Appendix. The Feynman–Bijl spectrum of the electron liquid

A.1 Premises and conventions

Consider N electrons of mass m and charge −e at zero temperature, in a periodic cube of volume V with a uniform neutralising background. The density is n = N/V, and SI units are used. Up to a constant, the Hamiltonian is

H = K + U,  K = Σ_j p_j²/(2m),  U = (1/2) Σ_(j≠l) v(r_j − r_l),  (1)

v(r) = (1/V) Σ_(k≠0) v_k exp(ik·r),  v_k = e²/(ε₀k²).

The background removes the term k = 0. The ideal gas is the same system with v = 0. Three premises are used.

(a) The ground state |0⟩, of energy E₀, is nondegenerate and spin-unpolarised. Since H commutes with translations and with inversion, |0⟩ is an eigenstate of both. Inversion reverses the total momentum, which is therefore zero.

(b) In the thermodynamic limit, taken before any limit in q, the ground state is homogeneous and isotropic, with a finite kinetic energy t per electron. Its pair distribution function is defined by n g(r) = (1/N)⟨Σ_(j≠l) δ(r − r_j + r_l)⟩, and h = g − 1 is bounded and absolutely integrable. Brackets denote ground-state averages.

(c) The charged gas screens perfectly: its static dielectric function κ(q) satisfies 1/κ(q) → 0 as q → 0.

The wave vector q is a nonzero wave vector of the cube, and the z axis is taken along it. The recoil energy, plasma frequency and Fermi quantities are

T_q = ħ²q²/(2m),  ω_p² = ne²/(ε₀m),

k_F = (3π²n)^(1/3),  v_F = ħk_F/m,  E_F = ħ²k_F²/(2m).

A.2 The correlated state and its moments

Define the density fluctuation and the static structure factor by

ρ_q = Σ_j exp(iq·r_j),  S(q) = ⟨ρ_q†ρ_q⟩/N,  (2)

so that ρ_q† = ρ_(−q). The normalised correlated basis state is

|q⟩ = ρ_q|0⟩/√(N S(q)).  (3)

Because ρ_q is symmetric in the electrons, |q⟩ is antisymmetric like |0⟩. Each term of ρ_q adds momentum ħq, so |q⟩ has that momentum and is orthogonal to |0⟩. The quantity sought is its mean excitation energy, Δ(q) = ⟨q|H − E₀|q⟩.

Let |a⟩ be the excited eigenstates of H, with excitation energies W_a > 0. The dynamic structure factor and its energy moments are

S(q,ω) = (1/N) Σ_a |⟨a|ρ_q|0⟩|² δ(ω − W_a/ħ),

M_k = ∫₀^∞ (ħω)^k S(q,ω) dω = (1/N) Σ_a W_a^k |⟨a|ρ_q|0⟩|².  (4)

Completeness gives M₀ = S(q) and M₁ = ⟨ρ_q†(H − E₀)ρ_q⟩/N. Hence

Δ(q) = M₁/M₀,  σ² = M₂/M₀ − Δ²,  (5)

where σ² is the variance of the energy in the state |q⟩.

A.3 The first moment and the Feynman–Bijl formula

For an operator A_q, expanding the double commutator and using H|0⟩ = E₀|0⟩ gives

⟨[A_q†,[H,A_q]]⟩ = ⟨A_q†(H − E₀)A_q⟩ + ⟨A_q(H − E₀)A_q†⟩.

Suppose that A_q† = ±A_(−q) and that inversion turns A_q into A_(−q). The second term is then the first with q reversed, and by premise (a) the two are equal:

⟨A_q†(H − E₀)A_q⟩ = (1/2)⟨[A_q†,[H,A_q]]⟩.  (6)

The operator ρ_q meets both conditions. It commutes with U, since both are functions of the positions. From p_z exp(iqz) = exp(iqz)(p_z + ħq) it follows that

B_q ≡ [H,ρ_q] = Σ_j exp(iqz_j)(ħq p_jz/m + T_q).  (7)

Operators of different electrons commute, and [exp(−iqz), p_z] = ħq exp(−iqz). Each electron therefore contributes ħ²q²/m to [ρ_q†,B_q], and (6) yields the f-sum rule

M₁ = T_q.  (8)

Inserting (8) and M₀ = S(q) into (5) gives the Feynman–Bijl spectrum

Δ(q) = ħ²q²/(2m S(q)),  (9)

or q²/(2S(q)) in units with ħ = m = 1. This result needs the Hamiltonian (1) and premise (a). The interaction enters through the ground-state quantity S(q).

By (4) and (5), Δ is an average of the energies W_a with non-negative weights. It is thus an upper bound on the lowest excitation energy at momentum ħq. The state |q⟩ is an eigenstate if and only if σ = 0, in which case S(q,ω) = S(q) δ(ω − Δ/ħ). Adopting this single-mode form for S(q,ω) reproduces both M₀ and M₁, whatever the value of σ.

A.4 Large wave vectors

Separate the terms j = l from the terms j ≠ l in (2). The constant part of g has no Fourier component at q ≠ 0, so

S(q) = 1 + n ∫ h(r) exp(iq·r) d³r.  (10)

Since h is absolutely integrable, the Riemann–Lebesgue lemma makes the integral vanish as q → ∞. Thus S(q) → 1 and

Δ(q)/T_q → 1  (q → ∞).  (11)

The spectrum tends to the recoil energy of one free electron.

A.5 The ideal gas

For v = 0 the ground state is the filled Fermi sphere. The operator ρ_q moves one electron from k to k + q without changing its spin, which the Pauli principle allows when k lies inside the sphere and k + q outside. The resulting particle–hole states are orthonormal. The structure factor S₀(q) is therefore the fraction of the sphere that lies outside a copy displaced by −q.

Put y = q/(2k_F). For y ≤ 1 the spheres overlap in two equal caps, which together make up the volume fraction

(3/2) ∫_y^1 (1 − x²) dx = 1 − 3y/2 + y³/2.

For y ≥ 1 they do not overlap. Hence

S₀ = 3y/2 − y³/2 for y ≤ 1,  S₀ = 1 for y ≥ 1.  (12)

With T_q = 4y²E_F and ħv_F q = 4yE_F, equation (9) becomes

Δ₀(q) = (2/3) ħv_F q/(1 − y²/3) for y ≤ 1,  (13)

and Δ₀ = T_q beyond. At long wavelengths Δ₀ → (2/3)ħv_F q.

The width in this limit follows from the same geometry. The excited electrons come from a shell of thickness qμ at the Fermi surface, where μ, between 0 and 1, is the cosine of the angle between k and q. Their excitation energy is ħv_F qμ and their normalised weight is 2μ dμ. The mean of μ is 2/3 and its mean square is 1/2, so σ/Δ₀ → 1/√8. The linear branch is thus the centroid of a continuum whose relative width stays finite.

A.6 The charged gas

For the charged gas, Δ will be enclosed between two bounds with a common limit. Since the weights in (4) are non-negative, the Cauchy–Schwarz inequality gives M_k² ≤ M_(k−1) M_(k+1), that is,

M₀/M₋₁ ≤ M₁/M₀ ≤ M₂/M₁ ≤ M₃/M₂.

The product of the first two ratios is at most Δ², and the product of the last two is at least (M₂/M₁)². Therefore

E₋ ≤ Δ ≤ M₂/M₁ ≤ E₊,  E₋² = M₁/M₋₁,  E₊² = M₃/M₁.  (14)

Writing the variance in (5) as Δ(M₂/M₁ − Δ) also gives

σ² ≤ Δ(E₊ − Δ).  (15)

Lower bound. Add to H a weak static perturbation φ(ρ_q + ρ_q†), with φ real. First-order perturbation theory gives the induced density amplitude δn = δ⟨ρ_q⟩/V = χ(q)φ, where χ(q) = −2nM₋₁. An electron's total potential energy has amplitude φ + v_q δn, which by definition equals φ/κ(q). Hence 1/κ = 1 − 2n v_q M₋₁. Combining this with (8) and the identity 2n v_q T_q = (ħω_p)² yields

E₋² = (ħω_p)²/(1 − 1/κ(q)).  (16)

By premise (c), E₋ → ħω_p as q → 0.

Upper bound. Since B_q|0⟩ = (H − E₀)ρ_q|0⟩, the third moment is M₃ = ⟨B_q†(H − E₀)B_q⟩/N. Moreover B_q† = −B_(−q), and inversion turns B_q into B_(−q), so (6) applies:

M₃ = (1/(2N)) ⟨[B_q†,[K,B_q]] + [B_q†,[U,B_q]]⟩.  (17)

The kinetic term is a sum of one-electron operators. Put w = ħq p_z/m. By (7), B_q raises the momentum of a plane wave by ħq with amplitude w + T_q, which is also the gain in kinetic energy. Its adjoint lowers the momentum with amplitude w − T_q. The double commutator is therefore diagonal in momentum, with the value

(w + T_q)³ − (w − T_q)³ = 2T_q(T_q² + 3w²).

Isotropy gives ⟨w²⟩ = (4/3)T_q t, so the kinetic contribution to M₃ is T_q(T_q² + 4T_q t).

For the potential term, write ∂_j for ∂/∂z_j. Equation (7) gives [U,B_q] = (iħ²q/m) Σ_j exp(iqz_j) ∂_jU, and a second commutation gives

[B_q†,[U,B_q]] = (ħ²q/m)² Σ_(j,l) exp(−iqz_l) ∂_l[exp(iqz_j) ∂_jU].

The terms in which ∂_l acts on the exponential add up to iq Σ_j ∂_jU, which vanishes by translation invariance. Let v_zz = ∂²v/∂z². Then ∂_j²U = Σ_(l≠j) v_zz(r_j − r_l), while ∂_l∂_jU = −v_zz(r_j − r_l) for l ≠ j. Consequently

[B_q†,[U,B_q]] = (ħ²q/m)² Σ_(j≠l) v_zz(r_j − r_l)[1 − cos q(z_j − z_l)].

By the definition of g, the potential contribution to M₃ is

T_q (ħ²n/m) ∫ g(r) v_zz(r)(1 − cos qz) d³r.

Now insert g = 1 + h. For the constant part, the Fourier series of v makes the integral over the cube equal to q²v_q = e²/ε₀. Collecting both contributions and dividing by M₁,

E₊² = (ħω_p)² + 4T_q t + T_q² + J(q),  (18)

J(q) = (ħ²n/m) ∫ h(r) v_zz(r)(1 − cos qz) d³r.

In the thermodynamic limit, v_zz = e²(3cos²θ − 1)/(4πε₀r³) for r > 0, with θ the angle to the z axis. The delta function at the origin is removed by the factor 1 − cos qz. Using |3cos²θ − 1| ≤ 2 and 1 − cos qz ≤ q²r²/2 gives

|J(q)| ≤ C T_q,  C = (ne²/(2πε₀)) ∫ (|h(r)|/r) d³r.  (19)

The constant C is finite by premise (b). Every term of (18) after the first thus vanishes as q → 0, and E₊ → ħω_p.

Both bounds in (14) have the same limit. Under premises (a) to (c), equations (9) and (15) then give

Δ(q) → ħω_p,  S(q)/q² → ħ/(2mω_p),  σ → 0  (q → 0).  (20)

At long wavelengths the correlated state therefore has a sharp energy, that of the plasmon. At large q, equations (11), (18) and (19) give E₊/Δ → 1, so the relative width σ/Δ vanishes in that limit as well.

A.7 Numerical illustration: an aluminium-like metal

As a model of an aluminium-like metal, take the electron liquid with the free-electron mass and an assumed density n = 1.8 × 10²⁹ m⁻³. All numbers below belong to this model. It has k_F = 17.5 nm⁻¹, E_F = 11.6 eV and ħω_p = 15.8 eV.

Equation (9) needs S(q). At imaginary frequency iξ/ħ, linear response theory gives

χ(q,iξ) = −2n ∫₀^∞ S(q,ω) ħω/[(ħω)² + ξ²] dω.  (21)

Since the integral of W/(W² + ξ²) over positive ξ is π/2 for any W > 0,

S(q) = −(1/(πn)) ∫₀^∞ χ(q,iξ) dξ.  (22)

As a second assumption of the model, take the random-phase form χ = χ₀/(1 − v_qχ₀). Here χ₀ = −νf is the Lindhard response of the ideal gas, with ν = 3n/(2E_F), u = ξ/(ħv_F q) and

f(y,u) = (1/(4y)) ∫₋₁¹ (1 − x²)(x + y)/[(x + y)² + u²] dx.  (23)

With λ = e²ν/(4ε₀k_F²) = 0.344, equation (22) becomes

S(q) = (6y/π) ∫₀^∞ f/(1 + λf/y²) du.  (24)

At real frequencies Im χ = Im χ₀/|1 − v_qχ₀|², so the model's spectral weight is non-negative and (14) and (15) apply to it. Its lower bound is (16) with κ = 1 + λf(y,0)/y². For its upper bound, expand (23) at large u:

f/(1 + λf/y²) = 1/(3u²) − [3/5 + y² + λ/(3y²)]/(3u⁴) + …

Equation (21) expands as −2n(M₁/ξ² − M₃/ξ⁴ + …). Comparing the two, with (ħω_p)² = 16λE_F²/3, recovers M₁ = T_q and gives (18) with t = 3E_F/5 and J = 0.

The table lists S from (24), Δ from (9), the two bounds, and the ideal-gas value Δ₀ at the same density. Energies are in eV.

q/k_F | S(q) | E₋ | Δ | E₊ | Δ₀
0.1 | 0.00733 | 15.81 | 15.85 | 15.86 | 1.55
0.5 | 0.162 | 17.15 | 17.90 | 18.38 | 7.91
1 | 0.492 | 21.11 | 23.62 | 26.60 | 16.91
1.5 | 0.787 | 27.67 | 33.23 | 40.77 | 28.61
4 | 0.996 | 181.7 | 186.7 | 200.1 | 186.0

In each row Δ lies between its bounds and above Δ₀. At q = 4 k_F it exceeds the recoil energy by 0.37 %. At q = 0.1 k_F the interaction reduces the structure factor from the ideal value 0.0749 to 0.00733. By (9), this raises the mean excitation energy from 1.55 eV to 15.9 eV, which is 0.62 % above the plasmon energy ħω_p, and (15) bounds the energy width of the state by 0.29 eV.

As q → 0 the bounds E₋ and E₊ close in on Δ, which levels off at ħω_p = 15.8 eV, whereas the ideal-gas spectrum Δ₀ falls linearly to zero. The figure shows these four energies against q/k_F at the fixed density n = 1.8 × 10²⁹ m⁻³, with the charged gas in the random-phase model. At larger q, Δ stays between its bounds and approaches Δ₀, which equals the recoil energy T_q for q ≥ 2k_F.

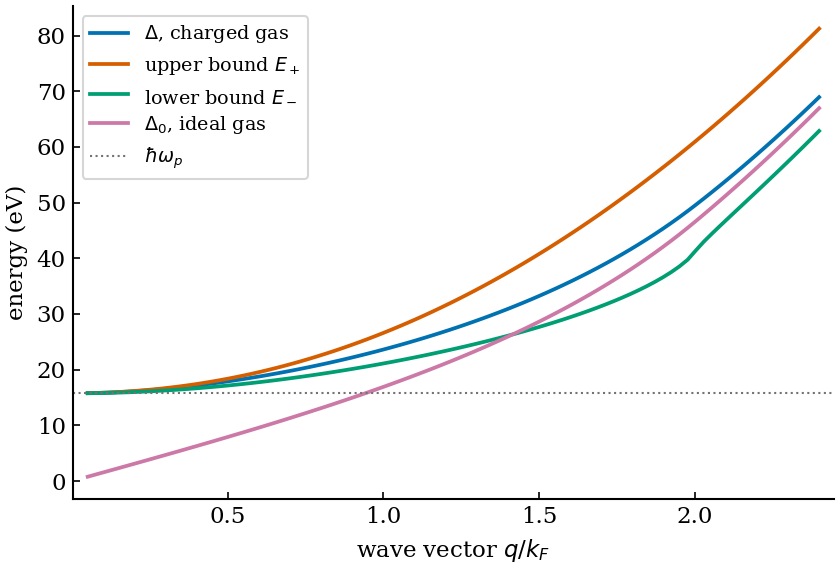

